# Quantised longitudinal resistance across a gated Hall bar: limits and scaling

A gate across a Si/SiGe Hall bar lowers the filling factor from $\nu_b=4$ in the ungated regions to $\nu_g=2$ beneath it. With both regions on quantum Hall plateaus and no backscattering of the transmitted edge channels, the four-terminal longitudinal resistance across the gate is

$$R_L=\frac{h}{e^2}\left(\frac1{\nu_g}-\frac1{\nu_b}\right).$$

For this bar it equals $h/4e^2$, or 6.453 kΩ. The sections below derive this value and follow it as transmission, gate length, temperature and drive current vary.

## Layout and conventions

Contact 1 is at the left end and contact 4 at the right end. Probes 2 and 3 sit on the upper edge, left and right of the gate. Probes 6 and 5 sit on the lower edge, again left and right of it. The magnetic field makes carriers run from left to right on the upper edge and from right to left on the lower edge.

Current $I$ enters at contact 1 and leaves at contact 4; the probes draw no net current. Each contact absorbs every arriving carrier and fills all $\nu_b$ outgoing channels up to its own potential $V_i$. We define $R_L=(V_2-V_3)/I$ and the Hall resistance $R_H=(V_2-V_6)/I$.

The filling factor is $\nu=nh/(eB)$, with $n$ the sheet density. At 5 T, $\nu_b=4$ requires 4.84 × 10¹¹ cm⁻² and $\nu_g=2$ requires 2.42 × 10¹¹ cm⁻².

## Dimensional analysis

The ideal edge-channel model contains two dimensional constants, $e$ and $h$. A product $e^\alpha h^\beta$ has the unit V/A = J s/C² for $\alpha=-2$ and $\beta=1$. Hence

$$R_L=\frac{h}{e^2}\,F(\nu_b,\nu_g),\qquad \frac{h}{e^2}=\text{25.813 kΩ}.$$

Three departures from the ideal model add three ratios:

- gate length $L$ over a backscattering length $\ell$;
- thermal energy $k_BT$ over the level spacing $\Delta$ under the gate;
- drive energy $U$ over the distance $b$ to the next closed channel.

## The function F

Let $\tau$ be the sum of the channel transmissions through the gated region. On the $\nu_g$ plateau without backscattering, $\tau=\nu_g$. Carriers that are not transmitted follow the border of the gate to the opposite edge on their own side.

Probes 2 and 5 receive carriers from contacts 1 and 4, so $V_2=V_1$ and $V_5=V_4$. Zero net current at probes 3 and 6 gives

$$\nu_bV_3=\tau V_2+(\nu_b-\tau)V_5,\qquad \nu_bV_6=\tau V_5+(\nu_b-\tau)V_2.$$

The current at contact 1 is

$$I=\frac{e^2}{h}\nu_b(V_1-V_6)=\frac{e^2}{h}\tau(V_1-V_4).$$

The voltage between the upper probes is $V_2-V_3=(1-\tau/\nu_b)(V_1-V_4)$. Division by $I$ yields

$$R_L=\frac{h}{e^2}\left(\frac1\tau-\frac1{\nu_b}\right),\qquad R_H=\frac{h}{e^2\nu_b}.$$

The lower pair, $(V_6-V_5)/I$, gives the same $R_L$. The diagonal pair gives $(V_2-V_5)/I=h/(e^2\tau)=R_L+R_H$, which reads $\tau$ directly.

Setting $\tau=\nu_g$ gives the opening formula. Inserting $\nu=nh/(eB)$ turns it into

$$R_L=\frac Be\left(\frac1{n_g}-\frac1{n_b}\right)$$

at the field where both fillings take their integer values.

## Transmission: nearly closed to nearly open

**Small $\tau$.** Factoring out $1/\tau$ gives

$$R_L=\frac{h}{e^2\tau}\left(1-\frac{\tau}{\nu_b}\right).$$

The gate dominates, and the leading correction is the relative amount $-\tau/\nu_b$.

**Small reflection.** With $r=\nu_b-\tau$,

$$R_L=\frac{h}{e^2}\frac{r}{\nu_b(\nu_b-r)}=\frac{h}{e^2}\frac{r}{\nu_b^2}\left(1+\frac r{\nu_b}+\dots\right).$$

The resistance now grows linearly with the number of reflected channels.

**Crossover.** Since $R_L/R_H=\nu_b/\tau-1$, the two resistances are equal at $\tau=\nu_b/2$. There the small-$\tau$ leading form is twice the full result and the small-$r$ form is half of it. The bar with $\nu_b=4$ and $\nu_g=2$ sits on this crossover.

| $\tau$ at $\nu_b=4$ | Full $R_L$ (kΩ) | $h/(e^2\tau)$ (kΩ) | $(h/e^2)r/\nu_b^2$ (kΩ) |
|---|---:|---:|---:|
| 1 | 19.4 | 25.8 | 4.84 |
| 2 | 6.45 | 12.9 | 3.23 |
| 3 | 2.15 | 8.60 | 1.61 |

For a small change $\delta\tau$ around $\nu_g$,

$$\delta R_L=-\frac{h}{e^2}\frac{\delta\tau}{\nu_g^2},\qquad
\frac{\delta R_L}{R_L}=-\frac{\nu_b}{\nu_g(\nu_b-\nu_g)}\,\delta\tau.$$

The relative sensitivity is smallest at $\nu_g=\nu_b/2$. For $4\to2$, the relative change of $R_L$ is $-\delta\tau$ to first order.

## Gate length: plateau to ohmic growth

Suppose carriers in the $\nu_g$ transmitted channels scatter incoherently to the opposite edge beneath the gate, with probability $1/\ell$ per unit length in either direction. Let $v_+$ and $v_-$ be the potentials of the right- and left-moving streams. Then

$$\frac{dv_+}{dx}=\frac{dv_-}{dx}=-\frac{v_+-v_-}{\ell}.$$

The difference $D=v_+-v_-$ is therefore constant. The incoming potentials are $v_+(0)=V_2$ and $v_-(L)=V_5$, so $D=V_2-DL/\ell-V_5$. The current is $(e^2/h)\nu_gD$, and thus

$$\tau=\frac{\nu_g}{1+L/\ell},\qquad
R_L=\frac{h}{e^2}\left(\frac1{\nu_g}-\frac1{\nu_b}+\frac{L}{\nu_g\ell}\right).$$

- For $L\ll\ell(1-\nu_g/\nu_b)$, $R_L$ is the plateau value plus the small term $hL/(e^2\nu_g\ell)$.
- For $L\gg\ell(1-\nu_g/\nu_b)$, the leading term is linear in $L$, and the plateau value is its constant correction.
- The two terms are equal at $L_\times=\ell(1-\nu_g/\nu_b)$.

Take a gate of length 10 µm and an assumed $\ell$ of 1000 µm. The added resistance is 129 Ω, and the crossover length is 500 µm.

## Temperature: activation, dip and return

Consider a model gate with $\nu_g$ channel thresholds at energy $a=s\Delta$ below the chemical potential. The other $\nu_b-\nu_g$ thresholds lie $b=(1-s)\Delta$ above it, with $0<s<1$. A channel transmits fully above its threshold and reflects fully below it. The ungated regions keep $\nu_b$ open channels throughout the thermal window, and backscattering is absent.

In linear response each transmission is averaged with the weight $-\partial f/\partial E$, where $f$ is the Fermi function. A sharp threshold then contributes the value of $f$ at the threshold:

$$\tau(T)=\frac{\nu_g}{1+e^{-a/k_BT}}+\frac{\nu_b-\nu_g}{1+e^{b/k_BT}}.$$

**Low temperature, $k_BT\ll a,b$.** Expansion of both terms gives

$$\delta\tau\simeq(\nu_b-\nu_g)e^{-b/k_BT}-\nu_ge^{-a/k_BT}.$$

The first term comes from channels that begin to open and lowers $R_L$. The second comes from channels that begin to close and raises it.

**High temperature, $k_BT\gg\Delta$.** Expansion in $\Delta/k_BT$ gives

$$\tau\simeq\frac{\nu_b}{2}+\frac{\Delta}{4k_BT}\left[\nu_gs-(\nu_b-\nu_g)(1-s)\right].$$

Every threshold is then half transmitting on average, and $R_L$ tends to $h/(e^2\nu_b)=R_H$ for any $\nu_g$.

**The case $4\to2$.** Both temperature limits give $h/4e^2$. At $s=1/2$ the opening and closing terms cancel at every temperature, because $f$ at equal distances above and below the chemical potential sums to one. For $s>1/2$ the opening term wins, so $R_L$ dips between the limits. Setting $d\tau/dT=0$ gives

$$s\,\mathrm{sech}^2\frac{s\Delta}{2k_BT}=(1-s)\,\mathrm{sech}^2\frac{(1-s)\Delta}{2k_BT}.$$

The ratio of the right side to the left side falls steadily as $T$ rises, from above one to below one. The dip therefore has a single minimum, which marks the thermal crossover.

For numbers, let $\Delta=g\mu_BB$ be a spin splitting with an assumed $g$ of 2, two degenerate channels per spin, and an assumed $s$ of 0.6. At 5 T this gives $\Delta$ = 0.579 meV. At 0.5 K the low-temperature expansion shifts $R_L$ by −55.8 Ω. The minimum lies at 2.15 K, where the model gives 5.39 kΩ. A reading of $h/4e^2$ at one temperature thus does not prove that the gated region is on its plateau.

How does the dip in $R_L$ between the two temperature limits depend on the threshold position $s$? The plot shows the model's $R_L$ against temperature for $4\to2$ at three values of $s$, with $B$ = 5 T, $g$ = 2 and no backscattering. At $s=1/2$ the resistance stays at $h/4e^2$, while for the two larger values it falls and then returns towards $h/4e^2$, with the deeper dip at the larger $s$.

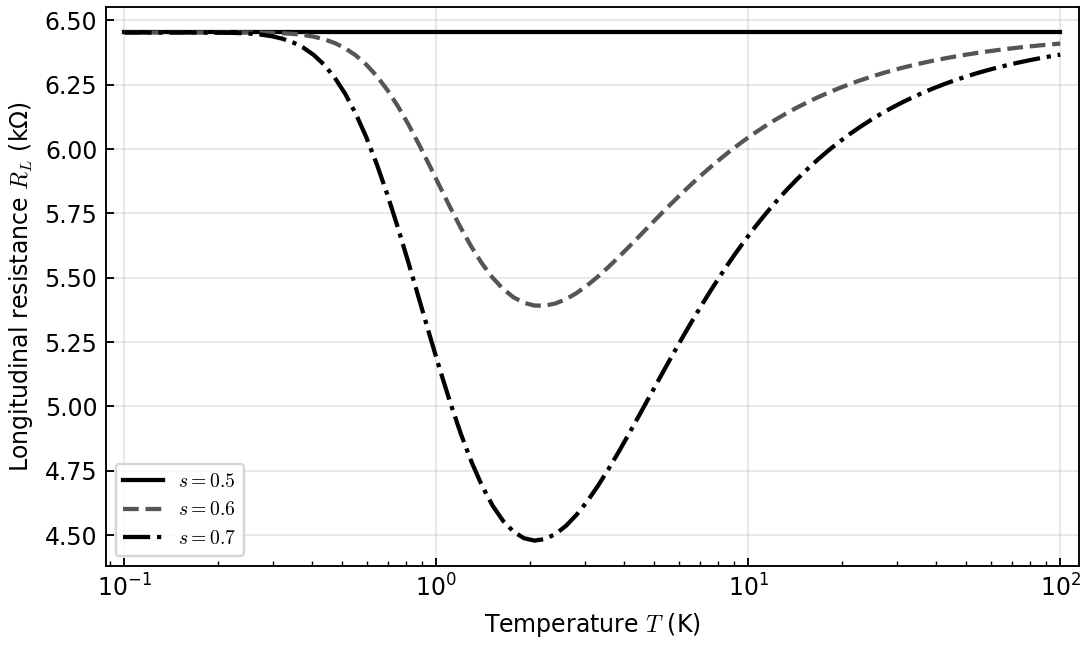

## Drive current: linear response to an opened gate

Keep the same thresholds, set $T=0$ and omit backscattering. Raise the electron-injecting contact by an energy $U$ above the other contact, whose chemical potential stays fixed. The current magnitude is $(e/h)\int_0^U\tau(E)\,dE$, with $E$ measured from the lower chemical potential. Current balance at the probes retains the earlier form with the average

$$\bar\tau=\frac1U\int_0^U\tau(E)\,dE.$$

For $U<b$, $\bar\tau=\nu_g$ and $R_L$ keeps its plateau value. For $U>b$,

$$\bar\tau=\nu_b-(\nu_b-\nu_g)\frac bU.$$

Just above the crossover, with $U=b(1+\eta)$ and $\eta\ll1$, the change is

$$\delta R_L\simeq-\frac{h}{e^2}\frac{(\nu_b-\nu_g)\eta}{\nu_g^2}.$$

For $U\gg b$, the reflected part is small and

$$R_L\simeq\frac{h}{e^2}\frac{\nu_b-\nu_g}{\nu_b^2}\frac bU.$$

The crossover $U=b$ corresponds to the current $I_\times=\nu_geb/h$. With the assumed $g$ and $s$ above, $I_\times$ is 17.9 nA. At $U=2b$ the average transmission is 3, and $R_L$ has fallen to 2.15 kΩ.

## Combined estimate for the bar

In linear response, small independent changes of $\tau$ add to first order. At 0.5 K and a gate length of 10 µm, the model contributions are:

| Contribution | Value (Ω) |
|---|---:|
| Plateau value $h/4e^2$ | 6450 |
| Backscattering beneath the gate | 129 |
| Thermal opening and closing | −55.8 |

Their sum is 6.526 kΩ. Backscattering is the larger correction here, and the two have opposite signs. They can be told apart by their scaling: the first is linear in $L$, while the second is independent of $L$ and activated in temperature.